\section*{Lorentz--Lorenz porosity from ellipsometric porosimetry}

In ellipsometric porosimetry the refractive index of a porous film is determined with the pores empty ($n_e$) and again with the pores filled by a liquid condensed from its vapour ($n_f$). We derive the open porosity of the film and, if all pores are open, the index of its solid skeleton from $n_e$, $n_f$ and the index $n_l$ of the bulk liquid. The central quantity is the Lorentz--Lorenz function
\begin{equation}\label{eq:B}
B(n)=\frac{n^2-1}{n^2+2}.
\end{equation}
We abbreviate $B_e=B(n_e)$, $B_f=B(n_f)$ and $B_l=B(n_l)$.

\subsection*{1. Premises and conventions}

Units are SI. All indices refer to one vacuum wavelength $\lambda$ and one temperature. The letter $P$ denotes a porosity; the electric polarisation (dipole moment per volume) is written $\vec\Pi$.

\begin{description}
\item[P1, medium.] The film is non-magnetic, transparent, and homogeneous and isotropic on average. Its structure, pores included, has a correlation length $\xi\ll\lambda/n$, so that one real index $n$ describes it.

\item[P2, units.] Matter consists of point-like polarisable units (molecules of the liquid, structural groups of the skeleton). A unit of species $j$ acquires the dipole moment $\vec p_j=\alpha_j\vec E_{\rm loc}$, where $\vec E_{\rm loc}$ is the field at its site due to all other sources. The scalar polarisability $\alpha_j$ does not depend on the surroundings.

\item[P3, mean field.] Let $N_k$ be the mean number density of species $k$. Around a unit of species $j$ this density is $N_k g_{jk}(r)$, where $g_{jk}$ depends on the distance $r$ but not on direction, vanishes below a distance of closest approach, and equals 1 for $r>\xi$. In the sum for the local field, each unit carries the mean dipole moment of its species. P1--P3 also hold for the bulk liquid and for the pore-free skeleton material.

\item[P4, volumes.] Open pores, which connect to the surface, take up the fraction $P_o$ of the film volume. Closed pores take up the fraction $P_c$, and the skeleton the remainder $1-P_o-P_c>0$. Empty pores and the ambient have index 1: the polarisability of the vapour is set to zero.

\item[P5, filling.] In the filled state the liquid occupies the whole open pore volume, at its bulk number density, and $n_l>1$. It enters neither the closed pores nor the skeleton, and it forms no layer on top of the film.

\item[P6, rigidity.] Filling changes neither the film thickness $d$, nor the fractions $P_o$ and $P_c$, nor the amount of skeleton.
\end{description}

\subsection*{2. The local field}

Draw a sphere of radius $R$ around one unit, with $\xi\ll R\ll\lambda/n$; P1 allows this choice. Across the sphere the macroscopic field $\vec E$ and the polarisation $\vec\Pi$ are uniform, and electrostatic formulas apply. By isotropy the two vectors are parallel. Take their direction as the $z$ axis, with polar angle $\theta$ and azimuth $\chi$.

Matter outside the sphere is uncorrelated with the central unit and acts as a continuum. Its field is already contained in $\vec E$. Matter inside the sphere also enters $\vec E$ as a continuum, through the field $\vec E_{\rm sph}$ of a uniformly polarised sphere. We remove this part and put in its place the field $\vec E_{\rm near}$ of the discrete neighbours:
\begin{equation}\label{eq:split}
\vec E_{\rm loc}=\vec E-\vec E_{\rm sph}+\vec E_{\rm near}.
\end{equation}

\paragraph{Continuum sphere.} A uniform polarisation has no bound volume charge and leaves the surface charge density $\Pi\cos\theta$. By Coulomb's law a surface element $R^2\sin\theta\,d\theta\,d\chi$ produces at the centre a field directed away from the element for positive charge. Projection on $z$ gives a factor $-\cos\theta$, and the transverse components cancel in the integral over $\chi$. Hence
\begin{equation}\label{eq:sphere}
E_{{\rm sph},z}=-\int_0^{2\pi}\!d\chi\int_0^{\pi}
\frac{\Pi\cos^2\theta}{4\pi\varepsilon_0R^2}\,R^2\sin\theta\,d\theta
=-\frac{\Pi}{2\varepsilon_0}\cdot\frac23
=-\frac{\Pi}{3\varepsilon_0}.
\end{equation}
The radius $R$ has dropped out.

\paragraph{Neighbours.} A dipole $p_k$ directed along $z$ and located at $(r,\theta,\chi)$ produces at the centre the field
\begin{equation}\label{eq:dipole}
\frac{p_k}{4\pi\varepsilon_0r^3}
\left(3\sin\theta\cos\theta\cos\chi,\;
3\sin\theta\cos\theta\sin\chi,\;
3\cos^2\theta-1\right).
\end{equation}
By P3 the mean of $\vec E_{\rm near}$ is the integral of \eqref{eq:dipole} over the sphere with weight $N_kg_{jk}(r)$, summed over $k$. The weight does not depend on direction, so the angular integrals can be done shell by shell. The $x$ and $y$ components vanish on integration over $\chi$. For the $z$ component, with $u=\cos\theta$,
\begin{equation}\label{eq:shell}
\int_0^\pi(3\cos^2\theta-1)\sin\theta\,d\theta
=\Big[u^3-u\Big]_{-1}^{1}=0.
\end{equation}
The radial integral is finite because $g_{jk}$ vanishes at small $r$. Thus $\vec E_{\rm near}=0$ whatever the form of $g_{jk}(r)$, and \eqref{eq:split} becomes
\begin{equation}\label{eq:local}
\vec E_{\rm loc}=\vec E+\frac{\vec\Pi}{3\varepsilon_0}.
\end{equation}
The species of the central unit does not appear. Under P3, skeleton units and liquid molecules feel the same local field.

\subsection*{3. The Lorentz--Lorenz relation}

The polarisation is the sum of the dipole moments per unit volume. By P2, and because the local field is common to all species,
\begin{equation}\label{eq:micro}
\vec\Pi=\Big(\sum_jN_j\alpha_j\Big)\vec E_{\rm loc}.
\end{equation}
In a non-magnetic medium the relative permittivity is $n^2$. This fixes $\vec\Pi$ and, through \eqref{eq:local}, the local field:
\begin{equation}\label{eq:macro}
\vec\Pi=\varepsilon_0(n^2-1)\vec E,\qquad
\vec E_{\rm loc}=\Big(1+\frac{n^2-1}{3}\Big)\vec E=\frac{n^2+2}{3}\,\vec E.
\end{equation}
Insert both into \eqref{eq:micro}, cancel $\vec E$ and divide by $\varepsilon_0(n^2+2)$:
\begin{equation}\label{eq:LL}
B(n)=\frac{1}{3\varepsilon_0}\sum_jN_j\alpha_j .
\end{equation}
So $B$ is a pure number, the polarisability per unit volume divided by $3\varepsilon_0$. It is linear in the number densities: units added to a fixed volume add their own term to $B$ and leave the other terms unchanged.

Writing \eqref{eq:B} as $B=1-3/(n^2+2)$ gives the derivative and the inverse,
\begin{equation}\label{eq:inverse}
B'(n)=\frac{6n}{(n^2+2)^2},\qquad
n=\sqrt{\frac{1+2B}{1-B}}.
\end{equation}
Since $B'>0$, the function rises from $B(1)=0$ towards 1 as $n\to\infty$. Each value $0\le B<1$ belongs to one index $n\ge1$, and inequalities between values of $B$ carry over to the indices.

\subsection*{4. The mixing rule}

Let the film consist of components $c$ with volume fractions $f_c$. Within its own volume, component $c$ contains units of species $j$ at the density $N_j^{(c)}$. A film volume $V$ then contains $N_j^{(c)}f_cV$ such units from that component, so
\begin{equation}\label{eq:density}
N_j=\sum_cf_cN_j^{(c)}.
\end{equation}
Define $n_c$ as the index of a body made entirely of component $c$ at the same densities. By P2 the polarisabilities are the same there as in the film, and by P3 relation \eqref{eq:LL} holds for that body too. Substitute \eqref{eq:density} into \eqref{eq:LL} and exchange the sums:
\begin{equation}\label{eq:mix}
B(n)=\sum_cf_c\left[\frac{1}{3\varepsilon_0}\sum_jN_j^{(c)}\alpha_j\right]
=\sum_cf_c\,B(n_c).
\end{equation}
The film's $B$ is the volume average of the $B$ values of its components. Empty pores count in the volume but contribute $B(1)=0$. Pore size does not enter \eqref{eq:mix}, because it affects the functions $g_{jk}(r)$, which dropped out in \eqref{eq:shell}.

\subsection*{5. Open porosity}

Let $n_{\rm sk}$ be the index of the pore-free skeleton material and $B_{\rm sk}=B(n_{\rm sk})$. In the empty film, by P4, the skeleton is the one component with non-zero $B$:
\begin{equation}\label{eq:empty}
B_e=(1-P_o-P_c)\,B_{\rm sk}.
\end{equation}
In the filled film the liquid takes up the fraction $P_o$ and has its bulk value $B_l$ (P5). The skeleton fraction is unchanged (P6), and the closed pores stay empty:
\begin{equation}\label{eq:filled}
B_f=(1-P_o-P_c)\,B_{\rm sk}+P_oB_l.
\end{equation}
Subtract \eqref{eq:empty} from \eqref{eq:filled}. The skeleton term cancels, leaving $B_f-B_e=P_oB_l$. Since $B_l>0$,
\begin{equation}\label{eq:P}
\boxed{\,P_o=\frac{B(n_f)-B(n_e)}{B(n_l)}\,}
\end{equation}
under P1--P6. Neither the skeleton index nor the closed porosity is needed to evaluate it. The left side is a geometrical property of the film. The right side therefore has the same value at every wavelength, and for every liquid, for which the premises hold.

\subsection*{6. The skeleton}

\paragraph{All pores open.} Set $P_c=0$ in \eqref{eq:empty}, divide by $1-P_o$ and use \eqref{eq:P}:
\begin{equation}\label{eq:skel}
\boxed{\,B_{\rm sk}=\frac{B(n_e)}{1-P_o}\,}
\qquad\mbox{or}\qquad
B_{\rm sk}=\frac{B_eB_l}{B_l-B_f+B_e}.
\end{equation}
The polarisability per unit volume of skeleton is $3\varepsilon_0B_{\rm sk}$, and $n_{\rm sk}$ follows from \eqref{eq:inverse}. In this case \eqref{eq:filled} reads $B_f=(1-P_o)B_{\rm sk}+P_oB_l$, a weighted mean, so $n_f$ lies between $n_l$ and $n_{\rm sk}$.

\paragraph{Some pores closed.} For $P_c>0$ the quotient in \eqref{eq:skel} is an apparent value. By \eqref{eq:empty},
\begin{equation}\label{eq:app}
B_{\rm app}\equiv\frac{B_e}{1-P_o}
=B_{\rm sk}\left(1-\frac{P_c}{1-P_o}\right).
\end{equation}
This is the mixing rule \eqref{eq:mix} for the part of the film that the liquid does not reach, in which closed pores have the fraction $P_c/(1-P_o)$. Hence $B_{\rm app}\le B_{\rm sk}$: the index obtained from \eqref{eq:skel} is a lower bound on the skeleton index.

Equations \eqref{eq:empty} and \eqref{eq:filled} contain $P_c$ and $B_{\rm sk}$ through the same product, $(1-P_o-P_c)B_{\rm sk}$. The two film indices therefore cannot separate them. If $n_{\rm sk}$ is known independently, \eqref{eq:empty} gives the total porosity $P_t=P_o+P_c$, and with it the closed part:
\begin{equation}\label{eq:closed}
P_t=1-\frac{B_e}{B_{\rm sk}},\qquad P_c=P_t-P_o.
\end{equation}

\subsection*{7. The roles of filling and rigidity; propagation of errors}

\paragraph{Partial filling.} Keep the other premises, but let the liquid occupy the fraction $S$ of the open pore volume. Its volume fraction in the film is $SP_o$, and \eqref{eq:mix} gives $B(n)=B_e+SP_oB_l$. Division by $B_f-B_e=P_oB_l$ yields
\begin{equation}\label{eq:sat}
S=\frac{B(n)-B_e}{B_f-B_e}.
\end{equation}
The index of the liquid has cancelled. If a partly filled state is inserted for the filled one, \eqref{eq:P} returns $SP_o$, which is less than $P_o$.

\paragraph{Swelling.} Replace P6 by the following premise. On filling, the thickness changes from $d_e$ to $d_f=(1+\eta)d_e$ at fixed area; the volumes of skeleton and closed pores stay the same; the added volume is open pore space and is filled. Let $P_o$ and $P_c$ refer to the empty film. In the filled film the skeleton fraction is then $(1-P_o-P_c)/(1+\eta)$ and the liquid fraction is $(P_o+\eta)/(1+\eta)$. Equations \eqref{eq:mix} and \eqref{eq:empty} give
\begin{equation}\label{eq:swellmix}
(1+\eta)B_f=B_e+(P_o+\eta)B_l .
\end{equation}
Solving for the porosity,
\begin{equation}\label{eq:swell}
P_o=\frac{B_f-B_e}{B_l}+\eta\left(\frac{B_f}{B_l}-1\right).
\end{equation}
For $\eta=0$ this is \eqref{eq:P}. The second term is the correction to the rigid-film result, and it can be evaluated once both thicknesses are known.

\paragraph{Errors in the indices.} The total differential of \eqref{eq:P} is
\begin{equation}\label{eq:diff}
dP_o=k_f\,dn_f-k_e\,dn_e-k_l\,dn_l,
\end{equation}
with the positive coefficients
\begin{equation}\label{eq:coeff}
k_f=\frac{B'(n_f)}{B_l},\qquad
k_e=\frac{B'(n_e)}{B_l},\qquad
k_l=\frac{P_oB'(n_l)}{B_l}.
\end{equation}
If the three indices have independent errors of equal standard deviation $\sigma_n$, the variances add, and to first order
\begin{equation}\label{eq:sigma}
\sigma_P=\sigma_n\sqrt{k_f^2+k_e^2+k_l^2}.
\end{equation}

\subsection*{8. Index and thickness from the ellipsometric angles}

Add one premise: the film (medium 1, index $n_1=n$) has plane parallel faces, lies between the ambient (medium 0, $n_0=1$) and a semi-infinite isotropic substrate of known real index $n_2$, and reflects coherently. The angle of incidence is $\phi$, and fields vary as $e^{+i\omega t}$. The ellipsometric angles are defined by the ratio of the reflection coefficients for p and s polarisation,
\begin{equation}\label{eq:rho}
\rho=\frac{r_p}{r_s}=\tan\Psi\,e^{i\Delta},
\end{equation}
with signs such that $r_p=-r_s$ at normal incidence. By Snell's law the normal component of the wave vector in medium $j$ is $2\pi q_j/\lambda$, where $q_j=\sqrt{n_j^2-\sin^2\phi}$. The Fresnel coefficients of the interface from $j$ to $k$ are
\begin{equation}\label{eq:fresnel}
r^s_{jk}=\frac{q_j-q_k}{q_j+q_k},\qquad
r^p_{jk}=\frac{n_k^2q_j-n_j^2q_k}{n_k^2q_j+n_j^2q_k}.
\end{equation}
For either polarisation write $a=r_{01}$ and $b=r_{12}$. One round trip through the film multiplies the amplitude by the phase factor
\begin{equation}\label{eq:X}
X=\exp\left(-\frac{4\pi i\,q_1d}{\lambda}\right).
\end{equation}
By the Stokes relations, reflection at the top face from inside has the coefficient $-a$, and the two transmissions through that face have the product $1-a^2$. The multiple reflections form a geometric series, which converges because $|ab|<1$:
\begin{equation}\label{eq:airy}
r=a+(1-a^2)\,bX\sum_{\nu=0}^{\infty}(-abX)^\nu=\frac{a+bX}{1+abX}.
\end{equation}
Insert $r_p$ and $r_s$ into \eqref{eq:rho} and clear the denominators:
\begin{equation}\label{eq:cleared}
\rho\,(1+a_pb_pX)(a_s+b_sX)=(a_p+b_pX)(1+a_sb_sX).
\end{equation}
Collecting powers of $X$ gives $Q(X)\equiv C_2X^2+C_1X+C_0=0$, with
\begin{equation}\label{eq:C}
\begin{array}{l}
C_2=b_pb_s(\rho a_p-a_s),\\
C_1=\rho\,(b_s+a_pb_pa_s)-(b_p+a_pa_sb_s),\\
C_0=\rho a_s-a_p.
\end{array}
\end{equation}
These coefficients depend on the unknown $n$ but not on $d$.

The film is transparent, so $|X|=1$ and the complex conjugate is $X^*=1/X$. Conjugating $Q=0$ and multiplying by $X^2$ gives a second equation, $C_0^*X^2+C_1^*X+C_2^*=0$. Multiply the first equation by $C_0^*$ and the second by $C_2$, and subtract. The terms in $X^2$ cancel:
\begin{equation}\label{eq:linear}
DX=U,\qquad D=C_0^*C_1-C_2C_1^*,\qquad U=|C_2|^2-|C_0|^2.
\end{equation}
Taking the modulus leaves one real equation for the index,
\begin{equation}\label{eq:index}
|D(n)|^2-U(n)^2=0.
\end{equation}
Conversely, at a root with $U\ne0$ the number $X=U/D$ has modulus 1 and satisfies $C_0^*Q=C_2X^2Q^*$. Then $|C_0||Q|=|C_2||Q|$ with $|C_0|\ne|C_2|$, so $Q=0$ and the root reproduces the measured $\rho$. Write $X=e^{-i\delta}$ with $0\le\delta<2\pi$. Equation \eqref{eq:X} gives
\begin{equation}\label{eq:thick}
d=d_0\left(m+\frac{\delta}{2\pi}\right),\qquad
d_0=\frac{\lambda}{2q_1},\qquad m=0,1,2,\dots
\end{equation}
The order $m$ affects the thickness but not the index, so it does not enter \eqref{eq:P}.

\subsection*{9. Numerical illustration: porous methylsilsesquioxane filled with heptane}

Take a model of a porous methylsilsesquioxane film that obeys the premises above. For heptane we assume the index $n_l=1.39$, and for the substrate we assume $n_2=3.9$. The angles $\Psi$ and $\Delta$ in the table are made-up readings at $\lambda=633$~nm and $\phi=70^\circ$. All results are those of this model.

Equation \eqref{eq:index} is solved for each state in the interval $1.1<n<1.5$. The thickness is given to lie between 400 and 600~nm, which selects $m=1$ in \eqref{eq:thick} for both states.

\begin{center}
\begin{tabular}{lcc}
\hline
 & empty & filled \\
\hline
$\Psi$ (degrees) & 31.79 & 39.41 \\
$\Delta$ (degrees) & 98.03 & 276.26 \\
$n$ & 1.2400 & 1.4100 \\
$\delta$ (degrees) & 100.1 & 237.8 \\
$d_0$ (nm) & 391.2 & 301.1 \\
$d$ (nm) & 500.0 & 500.0 \\
$B(n)$ & 0.1520 & 0.2478 \\
\hline
\end{tabular}
\end{center}

The liquid has $B_l=0.2370$, and \eqref{eq:P} gives
\begin{equation}\label{eq:Pnum}
P_o=\frac{0.2478-0.1520}{0.2370}=0.404.
\end{equation}
The film thus takes up as much heptane as would form a bulk layer of thickness $P_od_e=202$~nm.

The two thicknesses give $|\eta|<10^{-3}$. The factor multiplying $\eta$ in \eqref{eq:swell} is $B_f/B_l-1=0.045$, so the swelling correction to $P_o$ is smaller than $10^{-4}$ in magnitude. The coefficients \eqref{eq:coeff} are $k_f=2.24$, $k_e=2.51$ and $k_l=0.919$. With an assumed standard deviation $\sigma_n=0.002$ for each index, \eqref{eq:sigma} gives $\sigma_P=0.007$.

If all pores are open, \eqref{eq:skel} and \eqref{eq:inverse} give
\begin{equation}\label{eq:sknum}
B_{\rm sk}=\frac{0.1520}{1-0.4041}=0.255,\qquad
n_{\rm sk}=1.424,
\end{equation}
and $n_l<n_f<n_{\rm sk}$, as the weighted mean of Section 6 requires. If instead the skeleton index is assumed to have the higher value 1.45, the same readings give, by \eqref{eq:closed}, a total porosity $P_t=0.434$ and a closed porosity $P_c=0.030$. The open porosity is 0.404 in both cases.

The film index $n$ given by the mixing rule \eqref{eq:mix} is plotted against the open porosity for empty, half-filled and filled pores, with $P_c=0$, $n_{\rm sk}=1.424$ and $n_l=1.39$ held fixed. All three curves start at $n_{\rm sk}$; the empty film falls to 1 and the filled film only to $n_l$, so the gap between them grows with $P_o$ and measures it. At the marked porosity $P_o=0.404$ these two curves pass through the indices obtained from the readings, $n_e=1.240$ and $n_f=1.410$.

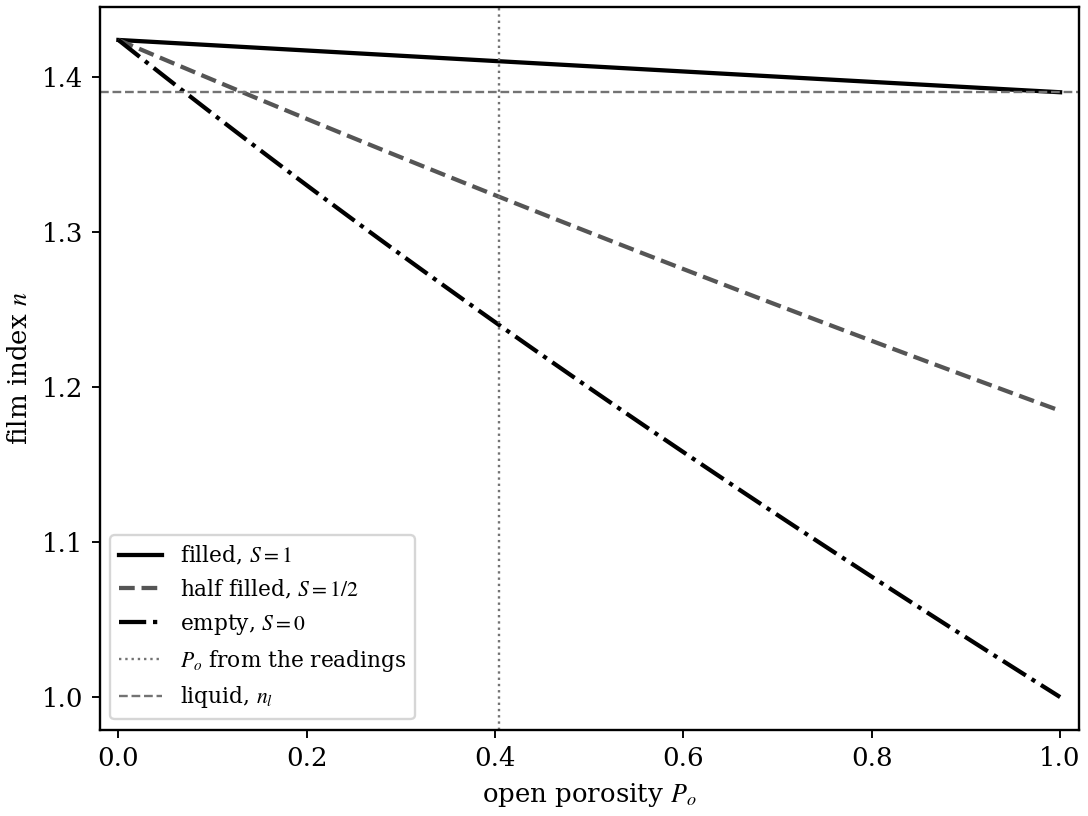

